Interlayer slip: what the locked-layer bending rigidity leaves out

SUMMARY

If the layers of an N-layer crystal cannot slip over one another, the stack has the bending rigidity

    κ_N = N κ₁ + C₁₁ d² (N³ − N)/12.

Here κ₁ is the bending rigidity of one layer, C₁₁ its in-plane stiffness and d the layer spacing. If the layers slide freely, κ_N = N κ₁. The assumption examined here is the lock itself: zero slip between neighbours. A finite interlayer shear stiffness k removes, to first order, the fraction q²ℓ² of the second term for a bilayer rippled with wavevector q, where ℓ = √(C₁₁/(2k)) is the shear-lag length.

CONVENTIONS AND PREMISES

- The sheet bends along x only, with height w(x), and nothing moves along y. A prime means d/dx.
- Layer i = 1…N lies at z_i = [i − (N + 1)/2] d, and u_i(x) is its in-plane displacement, measured at its own mid-plane.
- C₁₁ is a two-dimensional stiffness, in N/m: a strain u_i' produces the force C₁₁u_i' per unit width.
- k is the interlayer shear stress per unit slip, in N/m³.
- Slopes are small, d is fixed, the energy is harmonic, and strain terms of second order in w' are dropped. No in-plane load acts on the stack. The layers are in static equilibrium for a prescribed w(x).

The energy per unit area is then

    e = N κ₁ w''²/2 + Σ_i C₁₁ u_i'²/2 + Σ_j k g_j²/2,      (1)
    g_j = u_(j+1) − u_j + d w',   j = 1…N − 1.

The quantity g_j is the slip across gap j. The term d w' is needed because a rigid rotation by the small angle w' displaces layer i by −z_i w'. Neighbours then differ by −d w', so that g_j = 0 and the rotation costs no energy.

The rigidity κ of a bent state is defined through the averages over x: ⟨e⟩ = κ⟨w''²⟩/2.

WHERE THE ASSUMPTION ENTERS

Setting every g_j to zero forces

    u_i = ū − z_i w',

with one common displacement ū. Because Σ z_i = 0, the stretching energy separates into a part with ū'², which is minimised by ū' = 0, and the part

    (C₁₁/2) w''² Σ_i z_i² = (C₁₁/2) w''² d² (N³ − N)/12.

This is the second term of the locked rigidity. For N = 2 it equals C₁₁d²/2.

The lock therefore enters in one step, the replacement of the unknown u_i by −z_i w'. That step corresponds to k → ∞ at fixed q. In the opposite limit, k = 0, nothing ties u_i to w', the minimum is at u_i' = 0, and N κ₁ alone remains.

DROPPING IT: THE BILAYER

Let s = u₂ − u₁ and let the mean displacement be uniform, which minimises its part of the energy. Then

    e = κ₁ w''² + C₁₁ s'²/4 + k (s + d w')²/2.      (2)

Minimising over s gives

    ℓ² s'' = s + d w',   ℓ² = C₁₁/(2k).      (3)

For a ripple w = A cos(qx), the periodic solution is

    s = −d w'/(1 + q²ℓ²),

and the slip is

    g = s + d w' = d w' q²ℓ²/(1 + q²ℓ²).

Insert both into (2), average over one wavelength and use ⟨w''²⟩ = q²⟨w'²⟩. In units of the locked stretching term, the two contributions to the rigidity are

    stretching of the layers:   1/(1 + q²ℓ²)²
    shear of the gap:           q²ℓ²/(1 + q²ℓ²)².

Their sum is 1/(1 + q²ℓ²), so that

    κ(q) = 2κ₁ + (C₁₁d²/2)/(1 + q²ℓ²).      (4)

Expanding for small qℓ gives the first correction to the locked value:

    Δκ = −(C₁₁d²/2) q²ℓ² = −C₁₁² d² q²/(4k).      (5)

The two contributions show its origin. To first order, slip relieves the stretching energy by the fraction 2q²ℓ², and the sheared gap takes half of that back.

The full reduction contained in (4) is the magnitude of (5) divided by 1 + q²ℓ². Formula (5) therefore overstates the loss by the factor 1 + q²ℓ².

At qℓ = 1 half of the stretching term is left. The crossover wavelength is thus 2πℓ, not ℓ.

MORE LAYERS

The same correction follows for any N without solving the full set of equations. Minimising (1) over u_i gives

    C₁₁ u_i'' = k (g_(i−1) − g_i),   g_0 = g_N = 0.

Sum this over the layers 1…j and insert the locked displacements u_i = −z_i w' on the left. To leading order in 1/k, the shear stress in gap j is

    τ_j = k g_j = C₁₁ w''' Σ_(i≤j) z_i = −C₁₁ d w''' j(N − j)/2.

The minimum energy depends on k explicitly and through the u_i. The second dependence does not contribute to its first derivative, because the energy is stationary in the u_i. Hence

    d⟨e⟩/dk = Σ_j ⟨g_j²⟩/2 = Σ_j ⟨τ_j²⟩/(2k²).

Integrating from k to infinity lowers the locked energy by Σ_j ⟨τ_j²⟩/(2k). With Σ_j j²(N − j)² = N(N⁴ − 1)/30 and ⟨w'''²⟩ = q²⟨w''²⟩ for a ripple, this becomes

    Δκ_N = −C₁₁² d² q² N(N⁴ − 1)/(120k).      (6)

For N = 2 this is (5). Divided by the locked stretching term, the loss is

    |Δκ_N| / [C₁₁d²(N³ − N)/12] = q²ℓ² (N² + 1)/5.      (7)

At a given wavelength, a thicker stack thus loses a larger fraction of its stretching term to first order.

SIZE IN A MODEL BILAYER

The parameters are assumed, round values of a model bilayer: d = 0.34 nm, C₁₁ = 350 N/m, κ₁ = 1.5 eV and k = 10¹⁹ N/m³. The results below belong to this model.

The two limits are

    free sliding:   2κ₁ = 3.00 eV
    locked:         2κ₁ + C₁₁d²/2 = 129 eV,

of which the stretching term is 126 eV. The shear-lag length is ℓ = 4.18 nm, and the crossover wavelength is 2πℓ = 26.3 nm.

For a ripple of wavelength 100 nm, q²ℓ² = 0.0691. The first correction (5) is

    Δκ = −8.72 eV,

or 6.91 % of the stretching term. The full expression (4) gives a reduction of 8.16 eV and leaves κ = 121 eV.

Loss of the stretching term at three wavelengths, in percent:

    wavelength (nm) | first correction (5) | full expression (4)
    50 | 27.6 | 21.7
    100 | 6.91 | 6.46
    200 | 1.73 | 1.70

Two thresholds help in deciding whether to keep the correction.

First, (5) amounts to 1 % of the stretching term at ten times the crossover wavelength, 10 · 2πℓ = 263 nm. At longer wavelengths the loss is smaller than that.

Second, the magnitude of (5) equals the layers' own rigidity 2κ₁ at the wavelength

    λ* = πℓd √(C₁₁/κ₁) = 171 nm.

The 100 nm ripple lies below λ*. There the slip correction is larger than 2κ₁, so a calculation that keeps 2κ₁ but treats the lock as rigid retains the smaller of the two terms and drops the larger.

At which wavelengths does the first correction describe the loss of rigidity, and where does that loss exceed 2κ₁? The plot shows the reduction from the locked value according to (5) and (4) against the ripple wavelength, with d = 0.34 nm, C₁₁ = 350 N/m, κ₁ = 1.5 eV and k = 10¹⁹ N/m³ held fixed. The curves merge at long wavelengths and cross 2κ₁ close to λ*, whereas below 2πℓ the full loss levels off towards the stretching term of 126 eV and (5) keeps rising.

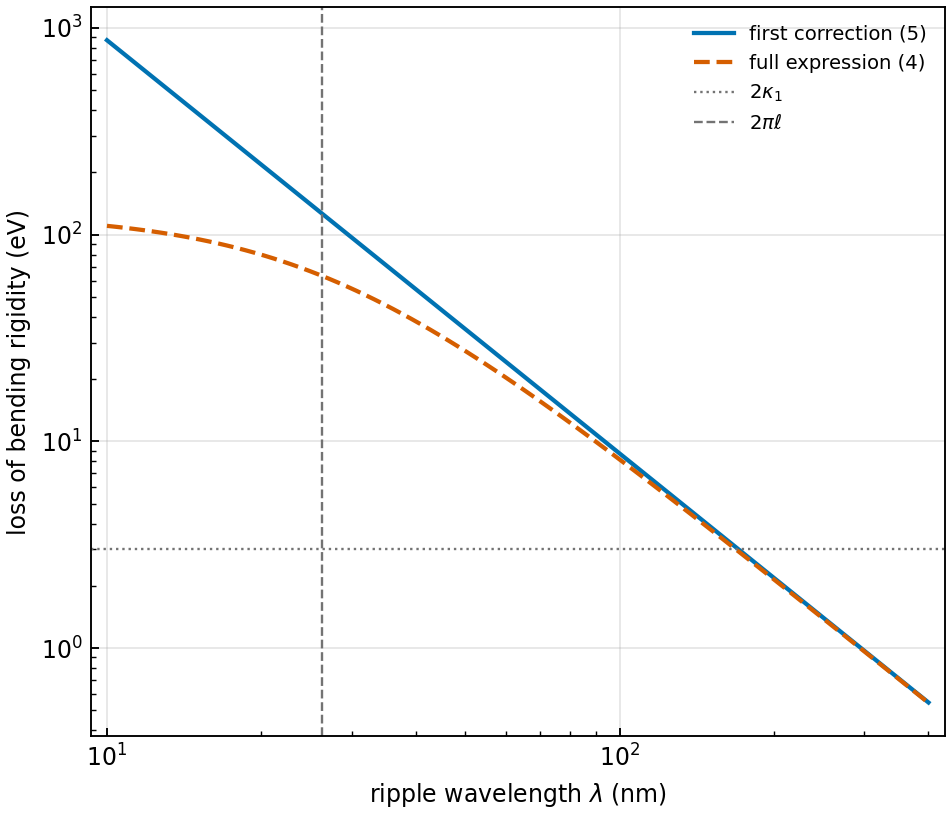

The stack thickness matters as well. With the same parameters and the same 100 nm ripple, (7) gives a first-order loss of 23.5 % of the stretching term for four layers.

Since Δκ is proportional to 1/k, halving the assumed k doubles the first correction. The shear-lag length then grows by the factor √2.

A FINITE STRIP: THE ENDS SLIP MOST

For uniform curvature, w''' = 0 and the ripple correction vanishes. A strip with free ends still slips, because no force can act on a layer at its edge.

Take a bilayer strip of length L, centred at x = 0 and held at the curvature w'' = c, so that w' = cx. The free ends require s' = 0 at x = ±L/2. The solution of (3) is

    s = −d c x + d c ℓ sinh(x/ℓ)/cosh(L/(2ℓ)).

The first part is the locked displacement. The second is the slip, which is largest at the ends. Inserting s into (2) and averaging over the strip gives

    κ = 2κ₁ + (C₁₁d²/2) [1 − tanh(a)/a],   a = L/(2ℓ).      (8)

For L much larger than ℓ, tanh(a) tends to 1, and the first correction is

    Δκ = −(C₁₁d²/2) (2ℓ/L).      (9)

This loss is linear in ℓ/L, whereas the ripple loss is quadratic in ℓ/λ. The reason is that the end slip occupies a zone whose width is set by ℓ, and the share of that zone in the strip falls as 1/L.

For the model bilayer with L = 100 nm, (9) removes 8.37 % of the stretching term, or 10.6 eV.